\section*{Capillary self-spreading of a drop under a free template}

\subsection*{Problem}

A drop of imprint resist of volume $V$, surface tension $\gamma$ and viscosity $\mu$ bridges the gap between a flat substrate and a flat template. The template is rigid and weightless, and no load is applied to it. Derive the wetted radius $R(t)$, the gap $h(t)$ and the pressure in the drop. Confirm the rate of spreading by an energy balance, state the range of validity, and evaluate the result for a model silicon-containing resist.

\subsection*{Premises and conventions}

We use cylindrical coordinates $(r,z)$ about the axis of the drop. The substrate is at rest at $z=0$ and the lower face of the template is at $z=h(t)$. The radial and axial velocities of the liquid are $u$ and $w$. A dot denotes a time derivative, so a closing gap has $\dot h<0$. Pressures are measured from the pressure of the ambient gas, and forces on the template count as positive along $+z$, away from the substrate. At $t=0$ the radius is $R_0$ and the gap is $h_0$.

\begin{enumerate}
\item[P1.] Both plates are rigid, smooth, impermeable and wider than the drop. They remain parallel, and the drop remains axisymmetric.
\item[P2.] The liquid is incompressible, non-volatile and Newtonian, with constant $\mu$ and $\gamma$. It does not slip on the plates. Its inertia, its weight and long-range forces across the film are omitted.
\item[P3.] The meniscus has the shape of static equilibrium, with constant contact angles $\theta_1$ on the template and $\theta_2$ on the substrate. The angles are measured through the liquid, obey Young's equation and satisfy
\begin{equation}
C\equiv\cos\theta_1+\cos\theta_2>0 .
\label{eq:C}
\end{equation}
The flow next to the contact lines is not resolved: the meniscus enters as a boundary condition on the pressure at $r=R$.
\item[P4.] The gap is thin, $h\ll CR$. Since $C\le2$, this implies $\varepsilon\equiv h/R\ll1$. We work to leading order in $\varepsilon$ at fixed contact angles.
\item[P5.] The gas around the drop and above the template stays at the ambient pressure and exerts no shear stress.
\item[P6.] The template has no mass, carries no load and moves freely along $z$. The liquid acts on it through the normal stress on the wetted face; the direct pull of surface tension along the contact line is omitted.
\end{enumerate}

\subsection*{Step 1. Capillary suction at the rim}

Describe the meniscus by its radius $r_m(z)$. Let $s(z)$ be the radial component of the unit tangent that points along the meniscus from the substrate to the template. The unit normal pointing out of the liquid then follows from
\begin{equation}
s=\frac{dr_m/dz}{\sqrt{1+(dr_m/dz)^2}},\qquad
\mathbf n=\sqrt{1-s^2}\,\mathbf e_r-s\,\mathbf e_z .
\end{equation}
By P3 the Young--Laplace law holds with a pressure $p_R$ just inside the meniscus that is uniform over the gap. It reads $p_R=\gamma\,\nabla\cdot\mathbf n$, or
\begin{equation}
p_R=\gamma\left(-\frac{ds}{dz}+\frac{\sqrt{1-s^2}}{r_m}\right).
\label{eq:laplace}
\end{equation}
The first term is the curvature in the $(r,z)$ plane and the second is the azimuthal curvature.

Seen from either contact line, the wetted wall extends in the direction $-\mathbf e_r$. At the substrate the upward tangent makes the angle $\theta_2$ with that direction, and at the template the downward tangent makes the angle $\theta_1$ with it. Therefore
\begin{equation}
s(0)=-\cos\theta_2,\qquad s(h)=\cos\theta_1 .
\end{equation}
Integrating \eqref{eq:laplace} across the gap with these end values gives
\begin{equation}
p_R\,h=-\gamma C+\gamma\int_0^h\frac{\sqrt{1-s^2}}{r_m}\,dz .
\end{equation}
With $r_m\simeq R$ the integral is at most $h/R$. Its ratio to $C$ is at most $h/(CR)$, and P4 removes it. The pressure at the rim is
\begin{equation}
p_R=-\frac{\gamma C}{h}.
\label{eq:rim}
\end{equation}
It lies below the ambient pressure because $C>0$. To the same order $ds/dz=C/h$ is constant, so the section of the meniscus is a circular arc of radius $h/C$.

\subsection*{Step 2. Conservation of volume}

The radial extent of this arc does not exceed its radius $h/C$. The volume of the drop therefore differs from that of a cylinder of radius $R$ and height $h$ by a fraction of order $h/(CR)$ at most, and the wetted radii on the two plates agree to the same order. By P2 the volume is constant, so
\begin{equation}
V=\pi R^2h=\pi R_0^2h_0 .
\label{eq:volume}
\end{equation}
Differentiating gives $2R\dot Rh+R^2\dot h=0$, that is,
\begin{equation}
\dot R=-\frac{R\,\dot h}{2h}.
\label{eq:kinematic}
\end{equation}
A single unknown function remains. Its equation must come from the flow and from the balance of forces on the template.

\subsection*{Step 3. Reduction of the flow equations}

Under P1 and P2 the liquid obeys the axisymmetric Stokes equations and the continuity equation:
\begin{align}
\frac{\partial p}{\partial r}&=\mu\left[\frac{\partial^2u}{\partial z^2}
+\frac{\partial}{\partial r}\left(\frac1r\frac{\partial(ru)}{\partial r}\right)\right],
\label{eq:stokesr}\\
\frac{\partial p}{\partial z}&=\mu\left[\frac{\partial^2w}{\partial z^2}
+\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial w}{\partial r}\right)\right],
\label{eq:stokesz}\\
0&=\frac1r\frac{\partial(ru)}{\partial r}+\frac{\partial w}{\partial z}.
\label{eq:continuity}
\end{align}
Radial derivatives scale as $1/R$ and axial derivatives as $1/h$. If $U$ is the scale of $u$, equation \eqref{eq:continuity} makes $\varepsilon U$ the scale of $w$. In \eqref{eq:stokesr} the first viscous term is of order $\mu U/h^2$ and the second of order $\mu U/R^2$, smaller by $\varepsilon^2$. The pressure thus varies along the radius by an amount of order $\mu UR/h^2$.

In \eqref{eq:stokesz} the larger viscous term is of order $\mu\varepsilon U/h^2$, so the pressure varies across the gap by an amount of order $\mu U/R$. This is $\varepsilon^2$ times its radial variation. To leading order we are left with the lubrication equations
\begin{equation}
\frac{\partial p}{\partial z}=0,\qquad
\mu\frac{\partial^2u}{\partial z^2}=\frac{\partial p}{\partial r}.
\label{eq:lubrication}
\end{equation}

\subsection*{Step 4. Velocity profile and flux}

By the first of equations \eqref{eq:lubrication}, the right side of the second is independent of $z$. We integrate twice in $z$ and fix the two constants by the no-slip conditions $u=0$ at $z=0$ and at $z=h$:
\begin{equation}
u=-\frac{1}{2\mu}\frac{\partial p}{\partial r}\,z(h-z).
\label{eq:profile}
\end{equation}
Since $\int_0^h z(h-z)\,dz=h^3/6$, the volume flux per unit length of circumference is
\begin{equation}
q=\int_0^h u\,dz=-\frac{h^3}{12\mu}\frac{\partial p}{\partial r}.
\label{eq:flux}
\end{equation}
Next we integrate \eqref{eq:continuity} across the gap. The plates are impermeable, so $w=0$ at $z=0$ and $w=\dot h$ at $z=h$. They are parallel, so $h$ does not depend on $r$ and the radial derivative can be taken outside the integral:
\begin{equation}
\frac1r\frac{\partial(rq)}{\partial r}+\dot h=0 .
\end{equation}
One integration in $r$ gives $rq=-\dot h\,r^2/2$ plus a constant. The constant vanishes because there is no source of liquid on the axis, and
\begin{equation}
q=-\frac{r\,\dot h}{2}.
\label{eq:fluxvolume}
\end{equation}
The mean velocity at the rim is then $q(R)/h=-R\dot h/(2h)$. By \eqref{eq:kinematic} this equals $\dot R$: the rim advances with the liquid that reaches it.

\subsection*{Step 5. Pressure in the film}

Equating \eqref{eq:flux} and \eqref{eq:fluxvolume} gives the pressure gradient,
\begin{equation}
\frac{\partial p}{\partial r}=\frac{6\mu\dot h}{h^3}\,r .
\label{eq:gradient}
\end{equation}
We integrate inward from the rim, where the pressure has the value \eqref{eq:rim}:
\begin{equation}
p(r)=-\frac{\gamma C}{h}-\frac{3\mu\dot h}{h^3}\left(R^2-r^2\right).
\label{eq:pressure}
\end{equation}
The first term is the capillary suction, which is transmitted to the whole wetted area. The second is positive in a closing gap and is the pressure that drives the liquid outward against viscous friction.

Inserting \eqref{eq:gradient} in \eqref{eq:profile} gives $u$, and integrating \eqref{eq:continuity} upward from $z=0$ gives $w$:
\begin{equation}
u=-\frac{3\dot h}{h^3}\,r\,z(h-z),\qquad
w=\dot h\left(\frac{3z^2}{h^2}-\frac{2z^3}{h^3}\right).
\label{eq:velocity}
\end{equation}
These expressions satisfy $w=\dot h$ and $\partial w/\partial z=0$ at $z=h$.

\subsection*{Step 6. Force balance on the template}

The liquid pushes upward on the template with the force per unit area $p-2\mu\,\partial w/\partial z$. At $z=h$ the viscous part vanishes by \eqref{eq:velocity}, which leaves $p$. By P5 the gas contributes nothing when pressures are measured from the ambient value. The net force is therefore
\begin{equation}
F=\int_0^R p(r)\,2\pi r\,dr .
\end{equation}
With \eqref{eq:pressure} and $\int_0^R(R^2-r^2)\,2\pi r\,dr=\pi R^4/2$ this becomes
\begin{equation}
F=-\frac{\pi R^2\gamma C}{h}-\frac{3\pi\mu R^4}{2h^3}\,\dot h .
\label{eq:force}
\end{equation}
The first term pulls the template toward the substrate. By \eqref{eq:volume} its magnitude is
\begin{equation}
F_c=\frac{\pi R^2\gamma C}{h}=\frac{\gamma CV}{h^2}.
\label{eq:suctionforce}
\end{equation}
The second term opposes the motion, whatever the sign of $\dot h$.

By P6 the template has neither mass nor load, so Newton's second law requires $F=0$ at every instant. Solving \eqref{eq:force} for the velocity of the template gives
\begin{equation}
\dot h=-\frac{2\gamma C\,h^2}{3\mu R^2}.
\label{eq:hdot}
\end{equation}
For $C>0$ the gap closes, as the sign of the suction requires.

\subsection*{Step 7. The spreading law}

We insert \eqref{eq:hdot} in \eqref{eq:kinematic} and then eliminate the gap with $h=V/(\pi R^2)$:
\begin{equation}
\dot R=\frac{\gamma C}{3\mu}\,\frac hR=\frac{\gamma CV}{3\pi\mu R^3}.
\label{eq:Rdot}
\end{equation}
Multiplication by $4R^3$ turns the left side into the derivative of $R^4$ and the right side into a constant, which we call $K$:
\begin{equation}
\frac{d(R^4)}{dt}=K,\qquad K\equiv\frac{4\gamma CV}{3\pi\mu}.
\label{eq:K}
\end{equation}
Integration from $R=R_0$ at $t=0$ gives the required result,
\begin{equation}
\boxed{\,R^4-R_0^4=\frac{4\gamma CV}{3\pi\mu}\,t\,}
\label{eq:result}
\end{equation}
The ratio $\gamma/\mu$ is a velocity, so the right side has the dimension of a length to the fourth power, as the left side has. The two contact angles enter through their combination $C$. A drop therefore spreads even when one angle exceeds a right angle, provided that \eqref{eq:C} holds, which is the condition $\theta_1+\theta_2<\pi$.

\subsection*{Step 8. Check by the energy balance}

By Young's equation, wetting a unit area of plate $i$ lowers the interfacial energy by $\gamma\cos\theta_i$. The area of the meniscus is $2\pi R$ times an arc length proportional to $h$, so its energy is smaller than that of the wetted faces by a factor of order $\varepsilon$ and drops out under P4. Up to a constant, the interfacial energy and its rate of release are
\begin{equation}
E=-\pi R^2\gamma C,\qquad -\dot E=2\pi\gamma CR\dot R .
\label{eq:energy}
\end{equation}
To leading order the viscous dissipation per unit volume is $\mu(\partial u/\partial z)^2$. From \eqref{eq:velocity} we have $\partial u/\partial z=-3\dot h\,r(h-2z)/h^3$. With $\int_0^h(h-2z)^2dz=h^3/3$ and $\int_0^R2\pi r^3dr=\pi R^4/2$, the total dissipation is
\begin{equation}
\Phi=\int_0^R\!\!\int_0^h\mu\left(\frac{\partial u}{\partial z}\right)^2dz\,2\pi r\,dr
=\frac{3\pi\mu R^4\dot h^2}{2h^3}=\frac{6\pi\mu R^2\dot R^2}{h},
\label{eq:dissipation}
\end{equation}
where the last form uses \eqref{eq:kinematic}.

No load does work on the template, no kinetic energy is stored, and the ambient pressure does no net work on a liquid of constant volume. All the released energy is therefore dissipated, $-\dot E=\Phi$. Equating \eqref{eq:energy} and \eqref{eq:dissipation} and dividing by $2\pi R\dot R$ gives $\gamma C=3\mu R\dot R/h$. This is \eqref{eq:Rdot}, recovered without the rim pressure \eqref{eq:rim} or the force integral.

\subsection*{Step 9. Gap, closing time and pressure}

Define the time $\tau$ in which $R^4$ doubles from its initial value. By \eqref{eq:volume} it has the two forms
\begin{equation}
\tau=\frac{R_0^4}{K}=\frac{3\mu V}{4\pi\gamma C\,h_0^2}.
\label{eq:tau}
\end{equation}
Equations \eqref{eq:result} and \eqref{eq:volume} then read
\begin{equation}
R=R_0\left(1+\frac t\tau\right)^{1/4},\qquad
h=h_0\left(1+\frac t\tau\right)^{-1/2}.
\label{eq:scaled}
\end{equation}
For $t\gg\tau$ the radius tends to $(Kt)^{1/4}$, which is independent of the initial state. The gap falls as $t^{-1/2}$ and stays positive at every finite time. Solving for the time at which a given gap $h$ is reached gives
\begin{equation}
t(h)=\frac{3\mu V}{4\pi\gamma C}\left(\frac1{h^2}-\frac1{h_0^2}\right).
\label{eq:time}
\end{equation}
Closing from $h$ to $h/2$ thus takes $9\mu V/(4\pi\gamma Ch^2)$, so each halving of the gap takes four times as long as the one before.

Suppose that the volume $V$ is divided into $N$ equal drops under the same template, and that they remain separate and each satisfy P1 to P5. They share the same gap and exert equal forces, so the total force vanishes when that of each drop vanishes. Equation \eqref{eq:time} then holds with $V/N$ in place of $V$, and the time to close between two given gaps is divided by $N$.

The pressure during free spreading follows on inserting \eqref{eq:hdot} in \eqref{eq:pressure}:
\begin{equation}
p(r)=\frac{\gamma C}{h}\left(1-\frac{2r^2}{R^2}\right).
\label{eq:freepressure}
\end{equation}
At a given gap it does not depend on the viscosity. It falls from $+\gamma C/h$ on the axis to $-\gamma C/h$ at the rim and passes through the ambient value at $r=R/\sqrt2$. The inner half of the wetted area pushes the template up with the force $F_c/4$, and the outer half pulls it down with the same force.

\subsection*{Step 10. Range of validity}

Equation \eqref{eq:result} holds under P1 to P6. The solution lets us express the scale of several omitted terms relative to those retained. Let $\rho$ be the density of the liquid and $g$ the acceleration of gravity.

The azimuthal curvature was bounded in Step 1 by the fraction $\delta_\kappa$ of the suction. The contact line pulls the template down with the force $2\pi R\gamma\sin\theta_1$, which is the fraction $\delta_\ell$ of $F_c$. The viscous stress on the scale of the meniscus, $\mu\dot R/h$, is by \eqref{eq:Rdot} the fraction $\delta_v$ of the suction $\gamma C/h$. These three ratios are
\begin{equation}
\delta_\kappa=\frac{h}{CR},\qquad
\delta_\ell=\frac{2h\sin\theta_1}{CR},\qquad
\delta_v=\frac{\mu\dot R}{\gamma C}=\frac{h}{3R}.
\label{eq:ratios1}
\end{equation}
The inertial force per unit volume has the scale $\rho\dot R^2/R$, to be compared with the viscous scale $\mu\dot R/h^2$. The hydrostatic pressure difference $\rho gh$ is to be compared with the suction. This gives
\begin{equation}
\delta_i=\frac{\rho\dot Rh^2}{\mu R}=\frac{\rho\gamma Ch^3}{3\mu^2R^2},\qquad
\delta_g=\frac{\rho gh^2}{\gamma C}.
\label{eq:ratios2}
\end{equation}
Since $h\propto R^{-2}$, the ratios \eqref{eq:ratios1} fall as $R^{-3}$, while $\delta_i$ falls as $R^{-8}$ and $\delta_g$ as $R^{-4}$. All five are largest at $t=0$, so it suffices to require that they be small at the start.

A downward load $L$ on the massless template would change the balance of Step 6 to $F=L$. Equation \eqref{eq:force} would then give
\begin{equation}
\dot h=-\frac{2\gamma C\,h^2}{3\mu R^2}\left(1+\frac{L}{F_c}\right).
\end{equation}
For a massless template, the absence of load in P6 thus stands for $|L|\ll F_c$, where $F_c$ grows as $h^{-2}$ while the gap closes.

\subsection*{Step 11. Numerical illustration}

Take a model silicon-containing resist with the assumed values $\gamma=25$~mN/m, $\mu=3$~mPa\,s and $\rho=1000$~kg/m$^3$. The contact angles are assumed to be $\theta_1=60^\circ$ on the template and $\theta_2=20^\circ$ on the substrate. All results below are those of this model. A drop of volume $V=1000~\mu\mathrm{m}^3$ starts at the gap $h_0=500$~nm, and we seek the time it needs to reach the gap $h_f=25$~nm.

Equations \eqref{eq:C} and \eqref{eq:volume} give
\begin{equation}
C=1.44,\qquad R_0=\sqrt{\frac{V}{\pi h_0}}=25.2~\mu\mathrm{m}.
\end{equation}
With $g=9.81$~m/s$^2$, the initial values of the ratios \eqref{eq:ratios1} and \eqref{eq:ratios2} are
\begin{equation}
\begin{gathered}
\delta_\kappa=0.014,\qquad \delta_\ell=0.024,\qquad \delta_v=0.0066,\\
\delta_i=2.6 \times 10^{-4},\qquad \delta_g=6.8 \times 10^{-8}.
\end{gathered}
\end{equation}
The largest is $\delta_\ell$, and by Step 10 all five decrease from then on. The spreading constant \eqref{eq:K} and the time scale \eqref{eq:tau} are
\begin{equation}
K=5.09 \times 10^{6}~\mu\mathrm{m}^4/\mathrm{ms},\qquad \tau=0.0796~\mathrm{ms}.
\end{equation}
For each gap in the table, the radius follows from \eqref{eq:volume}, the time from \eqref{eq:time}, the speed of the rim from \eqref{eq:Rdot} and the suction from \eqref{eq:rim}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$h$ (nm) & $R$ ($\mu$m) & $t$ (ms) & $\dot R$ (mm/s) & $\gamma C/h$ (MPa)\\
\hline
$500$ & $25.2$ & $0$ & $79.2$ & $0.0720$\\
$100$ & $56.4$ & $1.91$ & $7.09$ & $0.360$\\
$50$ & $79.8$ & $7.88$ & $2.51$ & $0.720$\\
$25$ & $113$ & $31.8$ & $0.886$ & $1.44$\\
\hline
\end{tabular}
\end{center}

The suction force \eqref{eq:suctionforce} rises from $0.144$~mN to $57.6$~mN. The motion nevertheless slows, because at fixed volume the coefficient of $\dot h$ in \eqref{eq:force} grows as $h^{-5}$ while $F_c$ grows as $h^{-2}$. The last halving of the gap takes $75.2$\,\% of the total time. The drop reaches the gap $h_f$, with the wetted radius $R_f=113~\mu\mathrm{m}$, after
\begin{equation}
t_f=\frac{3\pi\mu\left(R_f^4-R_0^4\right)}{4\gamma CV}=31.8~\mathrm{ms}.
\end{equation}

How long does the initial gap affect the spreading? The figure shows the radius \eqref{eq:result} on logarithmic axes for the same resist and the same volume $V=1000~\mu\mathrm{m}^3$, starting from the gaps $h_0=500$, $100$ and $50$~nm. Each curve stays near its own $R_0$ for $t\ll\tau$, where $\tau\propto h_0^{-2}$, and for $t\gg\tau$ joins the common line $(Kt)^{1/4}$, which the drop with the widest initial gap does long before it reaches $R_f$.

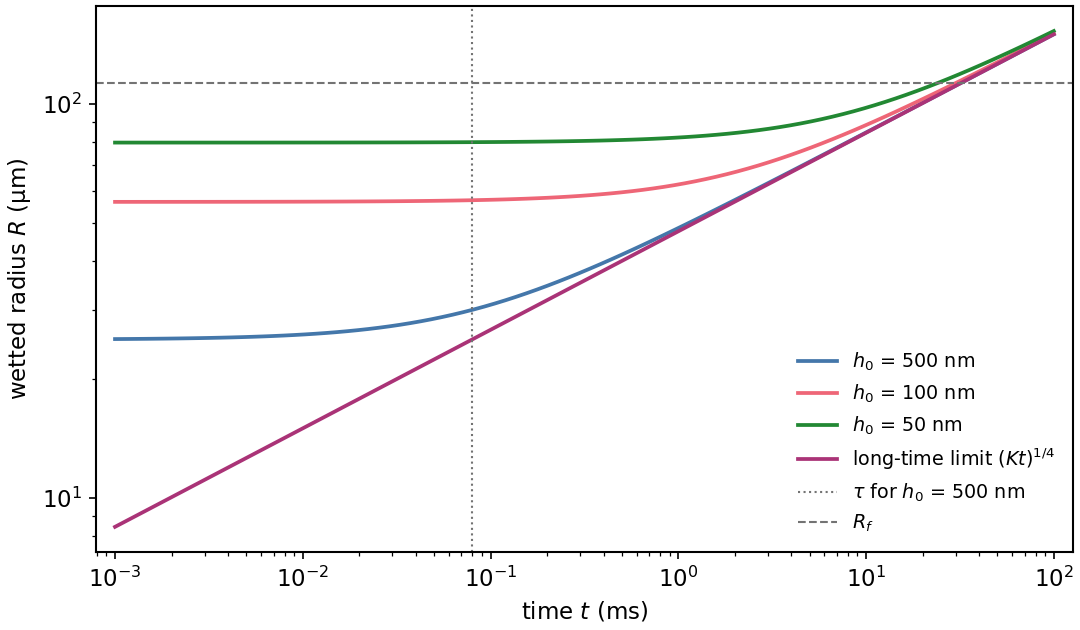

